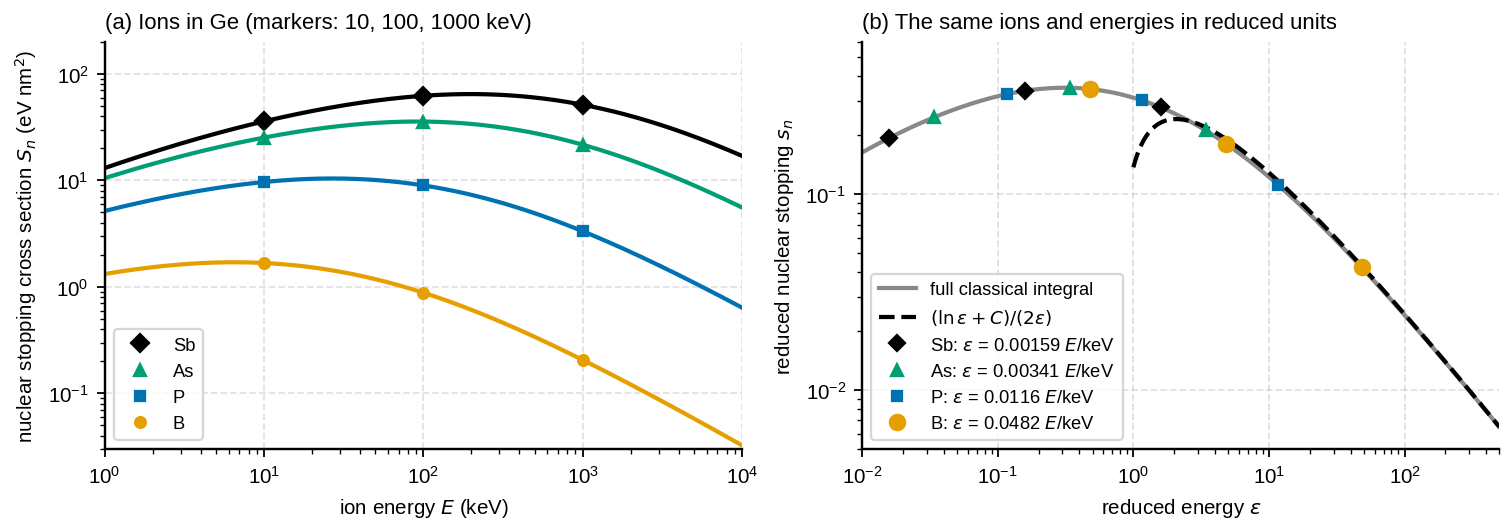

Need a beam energy for antimony through a 5 nm germanium film. Requirement: the energy passed to the Ge nuclei should hardly change if the accelerator drifts by ten percent. So I want the top of the black curve in (a), where the slope is zero.

What catches my eye is how far the tops move. Orange (boron) peaks near 6.5 keV, black near 200 keV: a factor of about 30. Antimony has only ten times boron's nuclear charge. Where does the other factor of three come from?

Idea: the top belongs to a fixed reduced energy,

$$\varepsilon = \frac{a\,E_c}{Z_1Z_2e^2},$$

with $a$ the screening length, $E_c$ the centre-of-mass energy and $Z_1$, $Z_2$ the nuclear charges of ion and target. Then the beam energy at the top must scale as $Z_1(M_1+M_2)/a$, with $M_1$, $M_2$ the ion and target masses. From B to Sb:

- charge: $51/5 = 10.2$
- total mass: $194.4/83.6 = 2.32$
- shorter screening length: $1.28$

Product: $10.2\times2.32\times1.28 = 30.3$. That accounts for the shift. The heavy ion keeps a smaller share of its energy for the collision itself, and its screening cuts the repulsion off sooner.

Panel (b) now gives the setting. The summit lies just left of the middle green triangle (arsenic at 100 keV, $\varepsilon = 0.34$), at $\varepsilon \approx 0.31$. Antimony's conversion factor from the legend turns that into

$$\frac{0.31}{0.00159}\ \text{keV} = 195\ \text{keV}.$$

Back in (a), the black curve does level off there.

The $\varepsilon$ at the summit also says what sort of collision this is. Its inverse is the head-on approach distance without screening, in units of $a$: about three. So the best transfer comes at an energy where bare nuclei would turn back well outside the screening length.

Does the ion stay on the summit while crossing the film? Multiply the height of the black top by 44 Ge atoms per nm³: just under 3 keV per nm, so roughly 14 keV in 5 nm. Starting at 200 keV, it leaves near 186 keV, with the summit in between. Electronic stopping isn't in this calculation (classical collisions with free atoms, universal screened potential). It will lower the exit energy further, but the top is broad.

For comparison, the multi-MeV side: from the 1000 keV diamond to the right edge, black drops to a third over one decade, an average slope of about $-0.5$. A ten percent drift there would cost about 5%. At the summit the first-order change vanishes.

**Setting: Sb at 200 keV.** If we switch to phosphorus, the same summit sits at $0.31/0.0116 = 27$ keV, between the two blue squares that stand almost level.